\section*{Bamboo grains from random nuclei: comments on an inversion}

\paragraph{On the data.} Plated copper lines, 200 nm wide, recrystallise into grains that span the width. The readings below are made for the exercise and rounded as data are. One fully transformed line gives $N$ consecutive grains, their summed length $S$ and the standard deviation $s$ of their lengths. Three other lines, one for each time $t_i$ after plating, give the transformed fractions $X_i$.

\begin{center}
\begin{tabular}{ll}
\hline
Reading & Value \\
\hline
$N$ & 400 grains \\
$S$ & 392 $\mu$m \\
$s$ & 0.71 $\mu$m \\
$X_1$ at $t_1=6$ h & 0.26 \\
$X_2$ at $t_2=12$ h & 0.59 \\
$X_3$ at $t_3=18$ h & 0.78 \\
\hline
\end{tabular}
\end{center}

Each fraction comes from an interior stretch of length $\ell=10$ mm and has the standard error $\sigma_X=0.01$, which covers reading, rounding and sampling. The errors of the four lines are independent. Wanted are the number $n$ of nuclei per length, the growth speed $v$ and the instant $t_0$ at which growth starts.

\paragraph{On ``random nuclei that start together''.} The phrase holds four premises. The nuclei are points of a Poisson process of constant density $n$ along the line. All of them start at $t_0$ and fill the cross-section from then on. Their flat fronts move both ways at the same constant speed $v$. Where two fronts meet, both stop, and the boundary stays there. The lines share $n$, $v$ and $t_0$.

\paragraph{On the correction for collisions.} Fronts block one another, and the exponential law for $X$ already accounts for it. The reason is geometric. Take a point of the line and its nearest nucleus. Every place between the two is also nearer to that nucleus than to any other, so no foreign front gets there first. The point is therefore transformed at time $t$ if and only if a nucleus lies within the distance $a=v(t-t_0)$. A Poisson process leaves the interval of length $2a$ empty with probability $e^{-2na}$, hence
\begin{equation}
X(t)=1-e^{-2nv(t-t_0)},\qquad t\ge t_0 .
\label{eq:X}
\end{equation}
The gaps between nuclei give the same law. A gap $g$ has the density $n e^{-ng}$ and is filled from both ends up to the length $\min(g,2a)$. Dividing the mean filled length by the mean gap $1/n$ yields
\begin{equation}
n\left[\int_0^{2a} g\,n e^{-ng}\,dg+2a\,e^{-2na}\right]=1-e^{-2na}.
\end{equation}

\paragraph{On the factor 4 in the length distribution.} Two neighbouring fronts start together at equal speed, so they meet halfway. Number the nuclei $0,1,2,\dots$ from one end of the line, and let $g_i$ be the gap between nuclei $i-1$ and $i$. Grain $i\ge1$ then has the length
\begin{equation}
L_i=\tfrac12\,(g_i+g_{i+1}).
\label{eq:half}
\end{equation}
The gaps are independent. At fixed $g_i=g$ the second gap is $2L-g$, and the change of variable from $g_{i+1}$ to $L$ brings a factor 2:
\begin{equation}
p(L)=\int_0^{2L}2\,n e^{-ng}\,n e^{-n(2L-g)}\,dg=4n^2L\,e^{-2nL}.
\label{eq:p}
\end{equation}
The mean is $1/n$ and the variance $1/(2n^2)$, so the relative spread is $1/\sqrt2$ whatever the values of $n$ and $v$.

\paragraph{On which grains to count.} Equation~\eqref{eq:p} counts each grain once. If grains are instead picked by dropping points on the line, a grain is hit in proportion to its length. The density becomes $nL\,p(L)$, with the mean
\begin{equation}
\int_0^\infty nL^2p(L)\,dL=\frac{3}{2n}.
\end{equation}
Reading that mean as $1/n$ would give a density too small by the factor $2/3$. The $N$ grains of the table are therefore taken in sequence, from grain 1 onward. The end grain, which belongs to nucleus 0, is left out.

\paragraph{On the error of the mean length.} It is tempting to divide the relative spread $1/\sqrt2$ by $\sqrt N$. But neighbouring grains share a gap, and by \eqref{eq:half} their covariance is $1/(4n^2)$, half the variance of one grain. The sum shows the effect directly:
\begin{equation}
S=\tfrac12\,(g_1+g_{N+1})+\sum_{i=2}^{N}g_i,\qquad
\operatorname{Var}S=\frac{N-\frac12}{n^2}.
\end{equation}
Since the mean of $S$ is $N/n$, the density is estimated by $n=N/S$. To first order in the fluctuation of $S$ its relative error is
\begin{equation}
\frac{\sigma_n}{n}=\frac{\sqrt{N-\frac12}}{N}.
\label{eq:sn}
\end{equation}
This exceeds the tempting value by the factor $\sqrt{2-1/N}$. The data give
\begin{equation}
n=(1.02\pm 0.051)\ \mu\mathrm{m}^{-1}.
\end{equation}
Rounding $S$ to a whole micrometre shifts $n$ by at most about 0.13\%, against a statistical error of 5.0\%.

\paragraph{On the relative spread as a test.} The ratio $c=sN/S$ needs no fitted parameter, but a comparison with $1/\sqrt2$ needs its error. Measure lengths in units of $1/n$. To first order in the fluctuations, the relative deviation of $c$ is the average over the grains of
\begin{equation}
\psi(L)=(L-1)^2-\tfrac12-(L-1)=L^2-3L+\tfrac32 .
\end{equation}
The first two terms come from the standard deviation, the last from the mean. With $p(L)=4Le^{-2L}$ one finds $\langle\psi^2\rangle=3/4$. For neighbours, hold the shared gap $b$ fixed and average over the other gap. This leaves $(b^2-4b+2)/4$ for either grain. At fixed $b$ the two grains are independent, so
\begin{equation}
\langle\psi_i\psi_{i+1}\rangle=\int_0^\infty\frac{(b^2-4b+2)^2}{16}\,e^{-b}\,db=\frac14 .
\end{equation}
Grains further apart share no gap and contribute nothing. With $N$ grains and $N-1$ neighbour pairs,
\begin{equation}
\frac{\sigma_c}{c}=\frac1N\sqrt{\frac{3N}{4}+\frac{2(N-1)}{4}}=\frac{\sqrt{5N-2}}{2N}.
\end{equation}
The data give $c=0.724$. The model gives $0.707\pm0.040$. The difference is smaller than one standard error, even if the rounding of $s$ and $S$ is taken at its worst. The grain lengths thus pass this test of the model.

\paragraph{On getting speed and start from two fractions.} Equation~\eqref{eq:X} becomes a straight line in time for
\begin{equation}
y=-\ln(1-X)=2nv(t-t_0).
\end{equation}
The first and third readings fix its slope $k$, and with it both remaining unknowns:
\begin{equation}
k=\frac{y_3-y_1}{t_3-t_1},\qquad v=\frac{k}{2n},\qquad
t_0=\frac{t_1y_3-t_3y_1}{y_3-y_1}.
\label{eq:inv}
\end{equation}
Fractions alone determine the product $nv$. The grain lengths are what separates its factors. The start $t_0$, by contrast, needs no knowledge of $n$.

\paragraph{On how the errors of the fractions carry through.} Since $dy/dX=1/(1-X)$, equal errors in $X$ become unequal errors in $y$:
\begin{equation}
\sigma_i=\frac{\sigma_X}{1-X_i}.
\end{equation}
Here $\sigma_1=0.014$ and $\sigma_3=0.045$, so the late reading is the weaker one. The density comes from a separate line, so its error adds in quadrature:
\begin{equation}
\left(\frac{\sigma_v}{v}\right)^2=\frac{\sigma_1^2+\sigma_3^2}{(y_3-y_1)^2}+\left(\frac{\sigma_n}{n}\right)^2 .
\end{equation}
For the start, the derivatives of \eqref{eq:inv} are
\begin{equation}
\frac{\partial t_0}{\partial y_1}=-\frac{y_3(t_3-t_1)}{(y_3-y_1)^2},\qquad
\frac{\partial t_0}{\partial y_3}=\frac{y_1(t_3-t_1)}{(y_3-y_1)^2},
\end{equation}
and therefore
\begin{equation}
\sigma_{t_0}=\frac{t_3-t_1}{(y_3-y_1)^2}\sqrt{y_3^2\sigma_1^2+y_1^2\sigma_3^2}.
\end{equation}
The early error is weighted with the large $y_3$, the late error with the small $y_1$. The results are
\begin{equation}
v=(49.5\pm3.1)\ \mathrm{nm/h},\qquad
t_0=(3.02\pm0.20)\ \mathrm{h}.
\end{equation}
Of the relative error of $v$, the fractions supply 3.9\% and the density 5.0\%, which combine to 6.3\%. The grain count is the larger source, so counting more grains lowers the error of $v$ while leaving that of $t_0$ as it is.

\paragraph{On the reading that was not used.} The time $t_2$ lies midway between $t_1$ and $t_3$. A straight line then demands $y_2=(y_1+y_3)/2$, or
\begin{equation}
(1-X_2)^2=(1-X_1)(1-X_3).
\end{equation}
This predicts $X_2=0.597$, against the reading 0.59. In terms of $y$ the difference is 0.016, and its standard error is
\begin{equation}
\sqrt{\sigma_2^2+\tfrac14(\sigma_1^2+\sigma_3^2)}=0.034.
\end{equation}
The middle reading agrees with a common start and a constant speed within its error.

The unused middle reading is compared with the straight line through the first and third readings in a plot of $y=-\ln(1-X)$ against the time after plating. It lies slightly below the line, which reaches zero at the inferred start $t_0=3.02$ h.

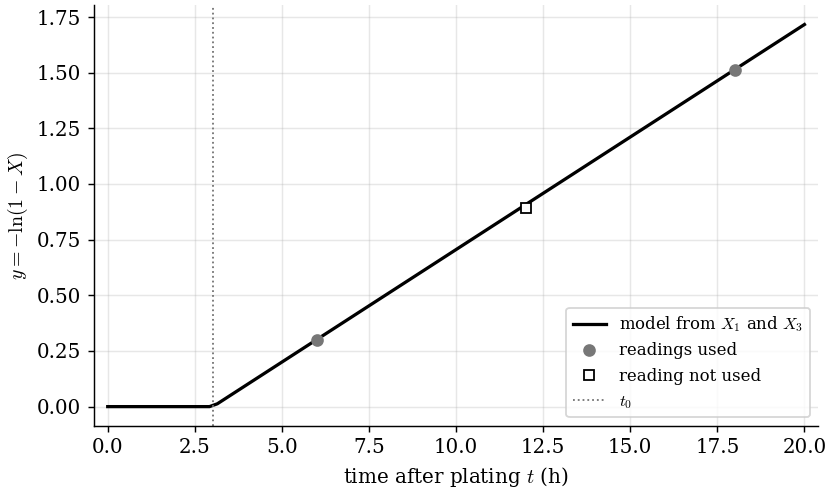

\paragraph{On the length of line behind a fraction.} Even a perfect reading of $X$ scatters, because a finite stretch holds a random set of nuclei. Two points a distance $r\le2a$ apart are both untransformed if an interval of length $2a+r$ is empty. For $r>2a$ they are independent. With $u=e^{-2na}=1-X$ and $\ell\ge2a$, the variance of the fraction is
\begin{align}
\operatorname{Var}X&=\frac{2}{\ell^2}\int_0^{2a}(\ell-r)\left[e^{-n(2a+r)}-e^{-4na}\right]dr\\
&\le\frac{2}{n\ell}\left[u(1-u)+u^2\ln u\right].
\end{align}
The bound follows from $\ell-r\le\ell$, since the bracket under the integral is nowhere negative. Among the three readings it is largest at $t_3$, where the scatter is at most 0.0044. That lies below $\sigma_X$, so the stated error has room for it.

\paragraph{On the width that appears in neither $X$ nor $p(L)$.} The width $W$ enters the premises but neither $X$ nor $p(L)$. It does set which grains are shorter than they are wide. With $q=2nW$, integrating \eqref{eq:p} up to $W$ gives their share by number,
\begin{equation}
P=1-(1+q)e^{-q},\qquad \sigma_P=q^2e^{-q}\,\frac{\sigma_n}{n},
\end{equation}
where $dP/dq=qe^{-q}$ has been used. The inferred density yields $P=(6.4\pm0.55)\%$. These short grains come from nuclei whose two adjoining gaps add up to less than $2W$.